The closed-shell (T) correction in spatial orbitals

1. Premises and definition

The (T) correction adds a perturbative contribution of triple excitations to the coupled-cluster singles and doubles (CCSD) energy. For a closed-shell reference its spin sums can be carried out in advance, which leaves a sum over spatial orbitals. The derivation rests on four premises.

(a) The Hamiltonian is spin-free, the nuclei are fixed, and the basis is a finite set of real orthonormal spatial orbitals.

(b) The reference Φ is a determinant with N_o doubly occupied orbitals, labelled i, j, k, l. The N_v virtual orbitals are labelled a, b, c, d, and p, q, r, s are general labels.

(c) The orbitals are canonical Hartree–Fock orbitals, and every virtual orbital energy lies above every occupied one.

(d) The amplitudes are a real, singlet solution of the CCSD equations for this reference.

We use atomic units. With ĉ†_pσ and ĉ_pσ creating and annihilating an electron of spin σ in orbital p, define E_pq = Σ_σ ĉ†_pσ ĉ_qσ. The anticommutation rules give

[E_pq, E_rs] = δ_qr E_ps − δ_ps E_rq,   (1)

so the excitation operators E_ai commute with one another. The Hamiltonian is

H = E_nuc + Σ_pq h_pq E_pq + ½ Σ_pqrs (pq|rs)(E_pq E_rs − δ_qr E_ps).   (2)

Here E_nuc is the nuclear repulsion, h_pq is the one-electron integral, and (pq|rs) is the Coulomb energy of the densities φ_p φ_q and φ_r φ_s. For real orbitals it is unchanged by p ↔ q, by r ↔ s and by exchange of the two pairs. Premise (c) states that the Fock matrix is diagonal:

f_pq = h_pq + Σ_l [2(pq|ll) − (pl|lq)] = ε_p δ_pq.   (3)

The Fock operator is F = Σ_p ε_p E_pp, with FΦ = E₀Φ. The cluster operators are

T₁ = Σ_ia t_i^a E_ai,   T₂ = ½ Σ_ijab t_ij^ab E_ai E_bj,   t_ij^ab = t_ji^ba.   (4)

In this convention t_ij^ab is the amplitude for exciting an α electron from i to a and a β electron from j to b.

Call the number of electrons in virtual orbitals the rank of a determinant, and let Q₃ project on rank three. The (T) correction is defined by the two equations

(E₀ − F)Ψ₃ = Q₃HT₂Φ,   (5)

E(T) = ⟨Q₃H(T₁ + T₂)Φ | Ψ₃⟩.   (6)

Equation (5) gives the triples that the doubles generate when F serves as the unperturbed Hamiltonian. Since F conserves rank, each H in these equations may be replaced by the perturbation H − F. In powers of that perturbation T₂ begins in first order, and T₁ begins in second order because f_ai = 0. The T₂ part of (6) therefore begins in fourth order and the T₁ part in fifth order.

2. The rank-three vectors

The operator E_pq raises the rank by one if p is virtual and q occupied, lowers it by one in the opposite case, and conserves it otherwise. Hence Q₃HT₂Φ = H₊₁T₂Φ and Q₃HT₁Φ = H₊₂T₁Φ, where H₊₁ and H₊₂ are the parts of H that raise the rank by one and by two.

In H₊₂ both index pairs of (2) are excitations:

H₊₂ = ½ Σ_jkbc (bj|ck) E_bj E_ck.   (7)

In the two-electron part of H₊₁ one pair is an excitation and the other is virtual–virtual or occupied–occupied. By (1), the operator E_pq E_rs − δ_qr E_ps is symmetric under exchange of the pairs, so the two possible positions of the excitation contribute equally and cancel the factor ½:

H₊₁ = Σ_ai h_ai E_ai + Σ_aibd (ai|bd) E_ai E_bd + Σ_ailj (ai|lj)(E_ai E_lj − δ_il E_aj).

After renaming of indices, the terms with a single operator have the coefficient h_ai − Σ_l (al|li). By (3) this equals −2 Σ_l (ai|ll). Thus

H₊₁ = Σ_ai E_ai G_ai,

G_ai = Σ_bd (ai|bd) E_bd + Σ_lj (ai|lj)(E_lj − 2δ_lj).   (8)

Because E_bd Φ = 0 and E_lj Φ = 2δ_lj Φ, the operator G_ai annihilates the reference, and G_ai T₂Φ = [G_ai, T₂]Φ. Equation (1) gives [E_bd, E_ck] = δ_dc E_bk and [E_lj, E_ck] = −δ_lk E_cj. Each commutator acts on either of the two factors of T₂, and the two results are equal by the symmetry in (4):

[E_bd, T₂] = Σ_jkc t_jk^dc E_bj E_ck,

[E_lj, T₂] = −Σ_kbc t_lk^bc E_bj E_ck.

Inserting these in (8) gives

H₊₁T₂Φ = Σ [Σ_d (ai|bd) t_jk^dc − Σ_l (ai|lj) t_lk^bc] E_ai E_bj E_ck Φ.   (9)

From here on, a Σ without indices runs over i, j, k and a, b, c without restriction.

The three excitation operators commute, so any term of the coefficient may have its pairs (ai), (bj), (ck) renamed among themselves. Exchange (ai) with (ck) in the second term, and use the symmetries of the amplitudes and integrals. The coefficient becomes

X_ijk^abc = Σ_d (ai|bd) t_kj^cd − Σ_l (ck|jl) t_il^ab.   (10)

For the same reason X may be replaced by its average over the six paired permutations. Define their sum by

P_ijk^abc X_ijk^abc = X_ijk^abc + X_ikj^acb + X_jik^bac + X_jki^bca + X_kij^cab + X_kji^cba,

and set

W_ijk^abc = P_ijk^abc [Σ_d (ai|bd) t_kj^cd − Σ_l (ck|jl) t_il^ab].   (11)

We call an array pair-symmetric if, like W, it is unchanged by these six permutations. With each such array U we associate the vector

|U⟩ = (1/6) Σ U_ijk^abc E_ai E_bj E_ck Φ.   (12)

Equation (9) then reads Q₃HT₂Φ = |W⟩.

For the singles, (4) and (7) give H₊₂T₁Φ = ½ Σ t_i^a (bj|ck) E_ai E_bj E_ck Φ. The coefficient is already symmetric in (bj) and (ck). Its six permutations therefore yield three different terms twice each, which cancels the ½. Hence Q₃H(T₁ + T₂)Φ = |V⟩, with the pair-symmetric array

V_ijk^abc = W_ijk^abc + t_i^a (bj|ck) + t_j^b (ai|ck) + t_k^c (ai|bj).   (13)

Finally, [F, E_ai] = (ε_a − ε_i)E_ai. The operator E₀ − F thus multiplies each term of (12) by

D_ijk^abc = ε_i + ε_j + ε_k − ε_a − ε_b − ε_c.   (14)

By premise (c), D is negative. It is unchanged by separate permutations of the occupied and of the virtual labels, so the elementwise quotient W/D is pair-symmetric. The solution of (5) is Ψ₃ = |W/D⟩, and

E(T) = ⟨V | W/D⟩.   (15)

3. The spin summation

The vectors E_ai E_bj E_ck Φ are not orthogonal, so (15) requires their overlaps. Number the three pairs as (a_n, i_n), with n = 1, 2, 3. Each E carries one spin sum. The product is therefore a sum of eight strings of spin-orbital excitations, in which pair n has a particle (a_n, σ_n) and a hole (i_n, σ_n) of the same spin label.

By Wick's theorem, the overlap of such a string with a second, primed string is the product of two 3 × 3 determinants of Kronecker deltas, one for the holes and one for the particles. Expanded, it is

Σ_π,ρ sgn(π) sgn(ρ) Π_n δ(i′_n, i_π(n)) δ(σ′_n, σ_π(n)) δ(a′_n, a_ρ(n)) δ(σ′_n, σ_ρ(n)),   (16)

where π and ρ run over the permutations of 1, 2, 3. If a spin orbital is repeated within a string, the string vanishes and so does one of the determinants. Equation (16) therefore holds for coinciding labels too.

Use (16) in the scalar product ⟨U|Y⟩ of two pair-symmetric arrays, whose prefactor is (1/6)². For each π, renumber the primed pairs so that the hole permutation becomes the identity. This leaves Y unchanged and replaces ρ by ρπ⁻¹, whose sign is sgn(π) sgn(ρ). All six π thus contribute equally, and the prefactor becomes 1/6.

The hole deltas now set i′_n = i_n and σ′_n = σ_n. The particle deltas set a′_n = a_ρ(n) and require σ_n = σ_ρ(n), which means that the spin is constant along each cycle of ρ. Each cycle has two choices of spin, so the spin sum is 2 raised to the number of cycles:

the identity has three cycles and sign +, and gives +8;
each of the three exchanges has two cycles and sign −, and gives −4;
each of the two cyclic permutations has one cycle and sign +, and gives +2.

Suppress the occupied labels, which stand in the order ijk on every array, so that Y_bca means Y_ijk^bca. Taking out a factor 2, we have

⟨U|Y⟩ = (1/3) Σ U_abc [4Y_abc + Y_bca + Y_cab − 2(Y_bac + Y_acb + Y_cba)].   (17)

With (15) this gives the symmetric form of the energy,

E(T) = (1/3) Σ V_abc [4W_abc + W_bca + W_cab − 2(W_bac + W_acb + W_cba)]/D.   (18)

4. The product form

The three exchange terms of (18) have equal sums. In Σ V_ijk^abc W_ijk^bac/D, exchange the names of the pairs (bj) and (ck). Pair symmetry then restores the order ijk:

Σ V_ikj^acb W_ikj^cab/D = Σ V_ijk^abc W_ijk^cba/D.

In Σ V_ijk^abc W_ijk^acb/D, exchange the names of (ai) and (bj):

Σ V_jik^bac W_jik^bca/D = Σ V_ijk^abc W_ijk^cba/D.

The weights 2, 2, 2 of the exchange terms can therefore be replaced by any three weights that add up to 6. Choose 4 for W_cba and 1 for each of the other two. Renaming a ↔ c, which leaves D unchanged, gives

Σ V_abc (4W_cba + W_bac + W_acb)/D = Σ V_cba (4W_abc + W_bca + W_cab)/D.

The bracket on the right is the one that multiplies V_abc in the first three terms of (18). Subtraction yields the spin-adapted closed-shell formula

E(T) = (1/3) Σ_ijk Σ_abc (4W_abc + W_bca + W_cab)(V_abc − V_cba)/D_ijk^abc,   (19)

with W, V and D given by (11), (13) and (14). It holds under premises (a) to (d).

5. Consequences

Three equal occupied labels. For i = j = k, a paired permutation acts on the virtual labels alone. Pair symmetry then makes V_iii^abc symmetric in a, b, c, so V_abc − V_cba = 0 and each such term of (19) vanishes. The same factor vanishes for a = b = c. This expresses the Pauli principle: a spatial orbital can neither lose nor gain three electrons.

Two electrons. A closed-shell two-electron system has one occupied orbital. Every term of (19) then has i = j = k, and E(T) = 0 in any basis.

Sign of the doubles part. Let C be the sum of the two cyclic permutations of the virtual labels and Θ the sum of the three exchanges. The bracket in (18) is MW, with M = 4 + C − 2Θ. The operators Π₊ = (1 + C + Θ)/6 and Π₋ = (1 + C − Θ)/6 are the orthogonal projectors on arrays that are totally symmetric and totally antisymmetric in a, b, c. Substitution shows that

M = 12Π₋ + 3(1 − Π₊ − Π₋).   (20)

The eigenvalues of M are thus 0, 3 and 12, none of them negative. Since D is negative and invariant under the permutations, the part of E(T) obtained by replacing V with W is negative or zero. The singles part is bilinear in two different arrays, and (20) does not fix its sign.

Restricted sums. Let e_ijk be the contribution of one ordered triple ijk to (18), summed over a, b, c. A paired permutation maps the cyclic terms of the bracket onto one another, and likewise the exchange terms. Hence e_ijk does not depend on the order of its labels. Also e_iii = 0, because M annihilates symmetric arrays. Counting the orderings gives

E(T) = 6 Σ_(i>j>k) e_ijk + 3 Σ_(i≠k) e_iik.   (21)

This restriction applies to the summand of (18). The passage to (19) used the sum over all orderings of ijk.

Operation count. The array W has N_o³N_v³ elements, and each requires sums of length N_v and N_o. Forming it takes a number of multiplications proportional to N_o³N_v³(N_v + N_o). For fixed ijk, the energy needs the elements with those occupied labels and no others, so it can be accumulated from blocks of N_v³ elements.

6. Illustration: a model H₂ dimer

The model. Four protons lie on a line and form two molecules, A and B. Each has an assumed bond length r₀ = 1.4 bohr. The centres are an assumed distance R = 6.5 bohr apart, which represents a van der Waals separation. Each atom carries one normalised Gaussian χ proportional to exp(−ζr²), where r is the distance from its proton and the assumed exponent is ζ = 0.4 bohr⁻². Every integral that contains a product of a function on A with a function on B for the same electron is set to zero, the kinetic ones included. The results below belong to this model.

Two such Gaussians a distance L apart have the overlap exp(−ζL²/2) and the kinetic integral (ζ/2)(3 − ζL²) exp(−ζL²/2). Their product is the overlap times a unit Gaussian charge at their midpoint. Two of these charges a distance L apart repel with the energy erf(√ζ L)/L, and one of them has the energy −erf(√(2ζ) L)/L in the field of a proton. At L = 0 the limits are taken. These rules determine all the integrals.

On A, let χ_in be the function nearer to B, χ_out the other one, and S their overlap. Form

g = (χ_in + χ_out)/√(2 + 2S),   u = (χ_in − χ_out)/√(2 − 2S).

The occupied and virtual orbitals of A are φ₁ = g cos θ + u sin θ and φ₃ = u cos θ − g sin θ. Their mirror images on B are φ₂ and φ₄. The Fock matrix has no elements between the molecules, so premise (c) requires

f₁₃ = h₁₃ + (13|11) + 2(13|22) = 0.

The root near zero is θ = 7.55 × 10⁻⁴ rad, and the orbital energy gap is Δ = ε₃ − ε₁ = 1.022 hartree. The integrals needed, in hartree, are

J = (11|33) = 0.5759
K = (31|31) = 0.1378
κ = (31|42) = 0.00689
λ = (31|33) − (31|11) = −3.55 × 10⁻⁴
μ = (31|44) − (31|22) = (42|33) − (42|11) = 0.00204
ν = (33|44) − 2(33|22) + (11|22) = 8.01 × 10⁻⁴

The amplitudes. The model conserves the electron number and the spin of each molecule. Molecule A has three two-electron singlets |n⟩, with n = 0, 1, 2 electrons in φ₃, and E₃₁|0⟩ = √2|1⟩, E₃₁|1⟩ = √2|2⟩. With the corresponding states of B they give nine product states |n n′⟩.

Put n_A = E₃₃ and ξ_A = E₃₁ + E₁₃, and likewise for B. The electron density operator of A is 2φ₁² + (φ₃² − φ₁²)n_A + φ₁φ₃ξ_A. The Coulomb coupling of the two densities then gives, relative to the Hartree–Fock energy E_HF,

H − E_HF = H_A + H_B + κξ_Aξ_B + μ(n_Aξ_B + ξ_A n_B) + νn_A n_B.   (22)

The operator H_A describes A in the static field of the nuclei and reference density of B, with its reference energy subtracted. By the Slater–Condon rules and (3), its non-zero elements, apart from transposes, are

⟨0|H_A|2⟩ = K,   ⟨1|H_A|2⟩ = √2 λ,
⟨1|H_A|1⟩ = η₁ = Δ − J + 2·K = 0.7216 hartree,
⟨2|H_A|2⟩ = η₂ = 2Δ + (11|11) + (33|33) − 4·J + 2·K = 1.249 hartree.

The elements of H_B are the same. A cluster operator built from E₃₁ and E₄₂ keeps the wavefunction within the nine states, and mirror symmetry leaves three amplitudes:

s = t_1^3 = t_2^4,   t = t_11^33 = t_22^44,   τ = t_12^34 = t_21^43.

In exp(T₁ + T₂)Φ the coefficients of |00⟩, |10⟩, |20⟩, |11⟩, |21⟩ and |22⟩ are 1, s√2, x, 2y, z√2 and q. Mirror-image states have equal coefficients, and

x = t + s²,   y = τ + s²,   z = s(x + 2τ),   q = x² + 4τs² + 2τ².

The CCSD equations require (H − E_HF − E_c) exp(T₁ + T₂)Φ to have no component of rank two or less, where E_c is the correlation energy. Projection on |00⟩, |10⟩, |20⟩ and |11⟩ gives, in that order,

E_c = 2Kx + 4κy,
(η₁ + 2κ − E_c)s + λx + 2μy + (K + 2κ)z = 0,
K + (η₂ − E_c)x + 2λs + 4κy + 4μz + Kq = 0,
κ(1 + 2x + q) + (2η₁ + ν − E_c)y + 2μs + 2(λ + μ)z = 0.   (23)

Iteration from s = y = 0 and the negative root of K + η₂x − Kx² = 0 yields

s = −3.14 × 10⁻⁵,   t = −0.1089,   τ = −0.00371,   E_c = −0.030102 hartree.

The triples. In (10) and (13), a non-zero term has each of the pairs (ai), (bj), (ck) on a single molecule. Terms with all three pairs on the same molecule have i = j = k and drop out of the energy. For two pairs on A and one on B, (10) gives

X_112^334 = (31|33)τ − (42|11)t,
X_121^343 = (31|44)τ − (31|22)τ,
X_211^433 = (42|33)t − (31|11)τ.

Each occurs twice among the six paired permutations. Therefore

w = W_112^334 = 2[μ(t + τ) + λτ] = −4.57 × 10⁻⁴ hartree,
v = V_112^334 = w + s(2κ + K) = −4.62 × 10⁻⁴ hartree,

and the denominator is D = −3Δ.

Now evaluate the numerator of (19). For (i, j, k) = (1, 1, 2), the choice (a, b, c) = (3, 3, 4) gives 4wv and (4, 3, 3) gives −wv, a total of 3wv. The occupied ordering (2, 1, 1) also gives 3wv. The ordering (1, 2, 1) gives zero, since V_121^abc is symmetric in a and c. In the symmetric form (18), each of the three orderings gives 2wv instead, with the same total of 6wv. The mirror-image triples double this sum, so

E(T) = (1/3)(12wv)/(−3Δ) = −4wv/(3Δ).   (24)

The definition (6) provides a check without any spin-summed formula. The rank-three states among the nine are |21⟩ and |12⟩. From (22), each has the matrix element √2 w with HT₂Φ and √2 v with H(T₁ + T₂)Φ. Together they give 2(√2 w)(√2 v)/(−3Δ), in agreement with (24).

The doubles part, −4w²/(3Δ), is −2.73 × 10⁻⁷ hartree, and the singles part, −4w(v − w)/(3Δ), is −2.83 × 10⁻⁹ hartree. Their sum is

E(T) = −2.76 × 10⁻⁷ hartree.

As R → ∞, the couplings κ, μ and ν vanish, and θ and λ vanish by the inversion symmetry of each molecule. Equations (23) are then solved by s = τ = 0, with E_c = η₂ − √(η₂² + 4K²) evaluated for the isolated molecule, which is −0.030012 hartree. In this limit w = 0 and E(T) = 0, as for each two-electron molecule alone. The whole of (24) is therefore interaction energy. At R = 6.5 bohr, CCSD correlation contributes −9.06 × 10⁻⁵ hartree to the interaction energy of the model, and the (T) correction adds a further attraction equal to 0.30 percent of that amount.

The plot below shows how the leading term of (24), of magnitude 16μ²t²/(3Δ) from v ≈ w ≈ 2μt, depends on R when μ is evaluated at θ = 0 and t and Δ are held at their values for R = 6.5 bohr. At that distance it lies close to the full result, marked by the crossing of the two straight lines. The attraction falls off steeply as the molecules separate, following the square of the coupling μ.

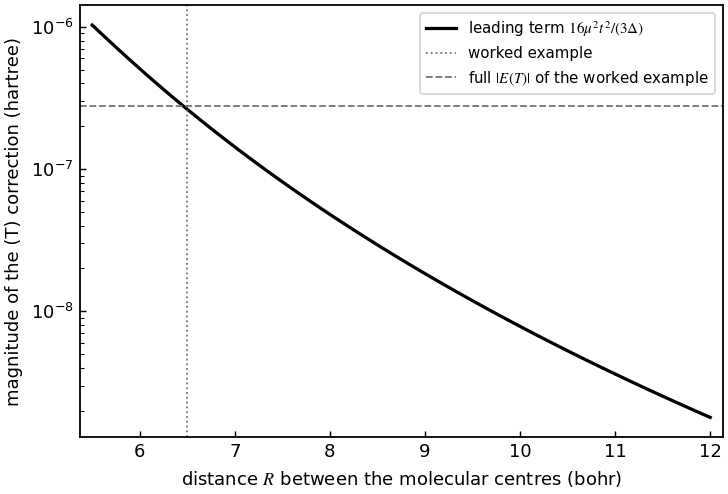

